\section*{Resist foot on a nitrogen-containing low-k dielectric: where does $4\,\mathrm{i^2erfc}$ come from?}

I am modelling a positive-tone chemically amplified resist on a nitrogen-containing low-k dielectric. I treat the nitrogen sites as a base that captures every acid molecule reaching the interface. For a thick film with uniform initial acid $h_0$, my notes give the acid integrated over a bake of length $t$ as
\begin{equation}
E(z,t)=h_0t\left[1-4\,\mathrm{i^2erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right)\right],
\label{eq:claim}
\end{equation}
and say that a threshold on $E$ sets the height of the foot. I can't see why a twice-integrated error function should appear, or what the 4 does. Is there a model small enough to solve by hand that leaves a foot for the same reason? And how does it connect to this formula?

\subsection*{Answer}

Two resist nodes above a sink are enough. Each node's bake-integrated acid is $h_0t$ times one minus a time-averaged loss. Equation~\eqref{eq:claim} has the same structure, and $4\,\mathrm{i^2erfc}$ is the time-averaged loss of a thick continuous film. Adding nodes to the small model and then refining their spacing turns one result into the other.

\textbf{Premises.} Height $z$ is measured upward from the dielectric. The acid diffuses vertically with constant $D$, is captured at $z=0$, and is neither produced nor lost elsewhere during the bake. Capture is immediate and irreversible, so $h(0,t)=0$ for $t>0$.

\textbf{The two-node model.} Put nodes at $z=a$ and $z=2a$, with the sink at $z=0$ and no exchange above the upper node. The hopping rate between neighbours is $k=D/a^2$. Then
\begin{equation}
\dot h_1=k(h_2-2h_1),\qquad \dot h_2=k(h_1-h_2),\qquad h_1(0)=h_2(0)=h_0 .
\label{eq:two}
\end{equation}
The decay rates are $k\lambda_\pm$ with $\lambda_\pm=(3\pm\sqrt5)/2$. Fitting the initial values and initial slopes gives
\begin{align}
\frac{h_1}{h_0}&=\frac{5+\sqrt5}{10}\,e^{-\lambda_-kt}+\frac{5-\sqrt5}{10}\,e^{-\lambda_+kt},\\
\frac{h_2}{h_0}&=\frac{5+3\sqrt5}{10}\,e^{-\lambda_-kt}+\frac{5-3\sqrt5}{10}\,e^{-\lambda_+kt}.
\end{align}

Let $E_j=\int_0^t h_j\,ds$. Integrating \eqref{eq:two} over the bake gives $k(E_2-2E_1)=h_1-h_0$ and $k(E_1-E_2)=h_2-h_0$, so
\begin{equation}
kE_1=2h_0-h_1-h_2,\qquad kE_2=3h_0-h_1-2h_2 .
\label{eq:E12}
\end{equation}
Both can be written as
\begin{equation}
E_j=h_0t\,[1-L_j(t)],\qquad L_j(t)=\frac1t\int_0^t\left(1-\frac{h_j(s)}{h_0}\right)ds .
\label{eq:form}
\end{equation}
$L_j$ is the time-averaged fractional loss at node $j$.

\textbf{From integrated acid to a foot.} Let $m$ be the fraction of protecting groups left, with $\dot m=-k_d h m$ and $m(0)=1$. Then $m=e^{-k_dE}$. If the developer removes resist with $m\le m_c$, the clearing condition is
\begin{equation}
\frac{E}{h_0t}\ge\theta,\qquad \theta=\frac{\ln(1/m_c)}{k_dh_0t}.
\label{eq:theta}
\end{equation}

Now some numbers for a model resist. Take a bake of 40 s and a node spacing of 20 nm. The assumed parameters are $D=10\ \mathrm{nm^2/s}$, $k_dh_0=0.05\ \mathrm{s^{-1}}$ and $m_c=0.2$. They give $kt=1$ and $\theta=0.805$. From \eqref{eq:E12},
\begin{equation}
\frac{E_1}{h_0t}=0.699,\qquad \frac{E_2}{h_0t}=0.913.
\end{equation}
The protected fractions after the bake are 0.247 at the lower node and 0.161 at the upper one. The lower node stays and the upper node clears: that is the foot. Its top lies between 20 nm and 40 nm, which is all that two nodes can resolve.

\textbf{From two nodes to a thick film.} Take $N$ nodes with spacing $b$ and $k=D/b^2$. The modes $\sin(qj)$ vanish at the sink. Zero exchange at the top requires $\sin[(N+1)q]=\sin(Nq)$, hence
\begin{equation}
q_p=\frac{(2p-1)\pi}{2N+1},\qquad \lambda_p=4\sin^2\frac{q_p}{2},\qquad p=1,\dots,N .
\end{equation}
The squared norm of each mode is $(2N+1)/4$, and its overlap with a uniform start is $\tfrac12\cot(q_p/2)$. Therefore
\begin{equation}
\frac{h_j}{h_0}=\frac{2}{2N+1}\sum_{p=1}^{N}\cot\frac{q_p}{2}\,\sin(q_pj)\,e^{-\lambda_pkt}.
\label{eq:modes}
\end{equation}
For $N=2$ this is the solution above.

First make the film thick by letting $N\to\infty$ at fixed $b$. The mode spacing is $2\pi/(2N+1)$, so the sum becomes an integral:
\begin{equation}
\frac{h_j}{h_0}=\frac1\pi\int_0^\pi\cot\frac q2\,\sin(qj)\,e^{-4kt\sin^2(q/2)}\,dq .
\label{eq:chain}
\end{equation}
Next let $b\to0$ at fixed $z=jb$ and substitute $q=\kappa b$. Then $b\cot(\kappa b/2)\to2/\kappa$ and $4k\sin^2(\kappa b/2)\to D\kappa^2$. For $\kappa\le\pi/b$ the integrand, including the factor $b$ from $dq$, is bounded in magnitude by $2z\,e^{-4D\kappa^2t/\pi^2}$, so the limit may be taken under the integral:
\begin{equation}
\frac{h(z,t)}{h_0}=\frac2\pi\int_0^\infty\frac{\sin\kappa z}{\kappa}\,e^{-D\kappa^2t}\,d\kappa
=\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right).
\label{eq:erf}
\end{equation}
To check the last equality, differentiate the integral with respect to $z$. This gives the Gaussian $e^{-z^2/4Dt}/\sqrt{\pi Dt}$, and integrating it up from $z=0$ gives the error function.

\textbf{Where the 4 comes from.} The local loss is now $\operatorname{erfc}(z/2\sqrt{Dt})$, and \eqref{eq:form} asks for its time average. The convention for the twice-integrated function is
\begin{equation}
\mathrm{i^2erfc}(x)=\int_x^\infty (y-x)\operatorname{erfc}(y)\,dy .
\end{equation}
Integration by parts gives
\begin{equation}
F(x)\equiv4\,\mathrm{i^2erfc}(x)=(1+2x^2)\operatorname{erfc}(x)-\frac{2x}{\sqrt\pi}\,e^{-x^2}.
\label{eq:F}
\end{equation}
With $x=z/(2\sqrt{Dt})$ at fixed $z$, we have $dx/dt=-x/(2t)$. Thus
\begin{equation}
\frac{\partial}{\partial t}\,[tF(x)]=F(x)-\frac x2F'(x)=\operatorname{erfc}(x).
\end{equation}
Since $tF\to0$ as $t\to0$, the time-averaged loss is $F(x)$, which proves \eqref{eq:claim}. The 4 makes $F(0)=1$: at the sink the loss is complete and the integrated acid is zero.

\textbf{Comparing the numbers.} Here is $E/(h_0t)$ at the two heights. The middle row keeps the spacing $a$ but uses the endless chain \eqref{eq:chain}.

\begin{center}
\begin{tabular}{lcc}
 & $z=a$ & $z=2a$\\ \hline
Two nodes & 0.699 & 0.913\\
Endless chain, spacing $a$ & 0.702 & 0.927\\
Continuous thick film, \eqref{eq:claim} & 0.720 & 0.943
\end{tabular}
\end{center}

At each height the value rises from row to row. The first step removes the artificial top of the film, and the second removes the lattice. At the lower node, the second step is the larger one.

The continuous foot height follows from
\begin{equation}
F(x_c)=1-\theta,\qquad z_f=2x_c\sqrt{Dt}.
\end{equation}
For $0<\theta<1$ there is one solution, because $F$ falls steadily from 1 to 0. The model parameters give $z_f=24.9$ nm, inside the interval found with two nodes.

Integrated acid, as the fraction $E/(h_0t)$, is plotted against height for the continuous film and the two nodes, with $t=40$ s, $D=10\ \mathrm{nm^2/s}$, node spacing $a=20$ nm and threshold $\theta=0.805$. The continuous curve rises from zero at the sink and crosses the threshold at $z_f$; the resist below that height stays as the foot. The two node values lie slightly below the curve, one on each side of the threshold.

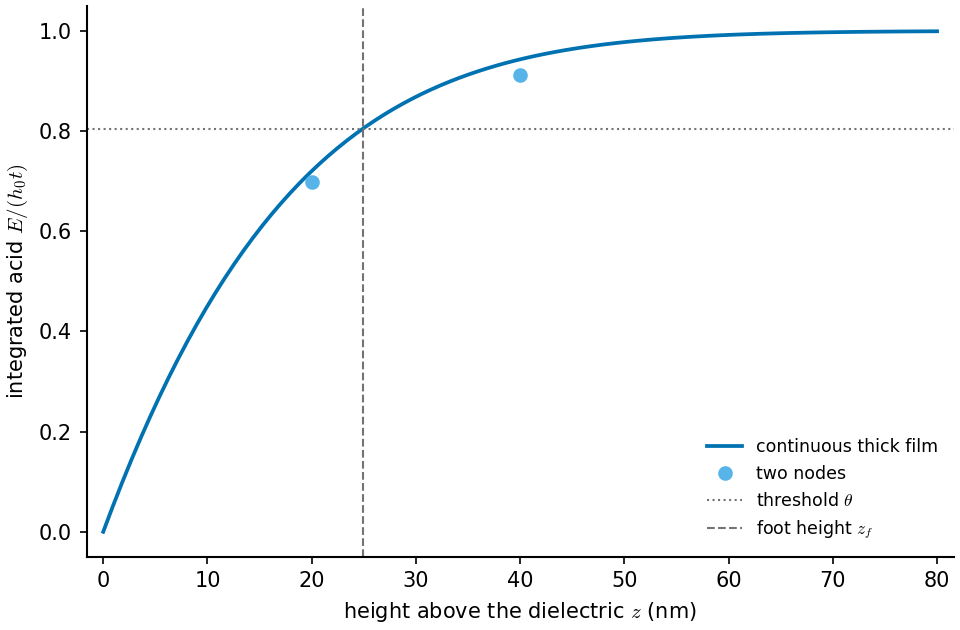

\textbf{Getting a profile rather than a flat layer.} Uniform acid gives a horizontal contour, so the residue has the same thickness everywhere. For a foot that rises toward a line edge, let the initial acid vary sideways as $r(x_\parallel)h_0$ and set lateral transport to zero. Each column then obeys
\begin{equation}
r\,[1-F(x_c)]=\theta .
\end{equation}
Columns with less acid have a higher foot. If $r\le\theta$, the column has no clearing height at all. With the same assumed parameters and three chosen values of $r$:

\begin{center}
\begin{tabular}{ccc}
$r$ & $z_f$ (nm), continuous film & Two-node result\\ \hline
0.9 & 32.7 & lower stays, upper clears\\
1 & 24.9 & lower stays, upper clears\\
1.2 & 17.7 & both clear
\end{tabular}
\end{center}

The two-node verdict agrees with the continuous contour in all three columns: when both nodes clear, $z_f$ lies below the lower node.

\textbf{Does a longer bake make the foot worse?} In this model it lowers the foot. The depleted zone widens as $\sqrt{Dt}$, but $E$ at any fixed $z>0$ keeps increasing because $h$ stays positive. Its threshold contour therefore moves down. Doubling the bake to 80 s, with everything else unchanged, reduces $z_f$ from 24.9 nm to 12.2 nm. For long bakes, $1-F(x)\to4x/\sqrt\pi$ gives
\begin{equation}
z_f\to\frac{\ln(1/m_c)}{2k_dh_0}\sqrt{\frac{\pi D}{t}} .
\end{equation}

Here the small model differs from the thick film. Its acid supply is finite, and \eqref{eq:E12} gives $E_1\to2h_0/k$ and $E_2\to3h_0/k$ as $t\to\infty$. If clearing requires $E>2h_0/k$, the lower node survives a bake of any length. In the thick film, acid keeps arriving from above and $E$ grows without bound at every $z>0$.

\textbf{What the dielectric must supply.} Integrating the missing acid over height gives the number captured per unit area:
\begin{equation}
\int_0^\infty(h_0-h)\,dz=2h_0\sqrt{\frac{Dt}{\pi}} .
\end{equation}
For the 40 s bake this equals the initial acid in 22.6 nm of resist. If each accessible base site captures one acid molecule, the dielectric needs at least that many sites per unit area to remain a perfect sink throughout the bake.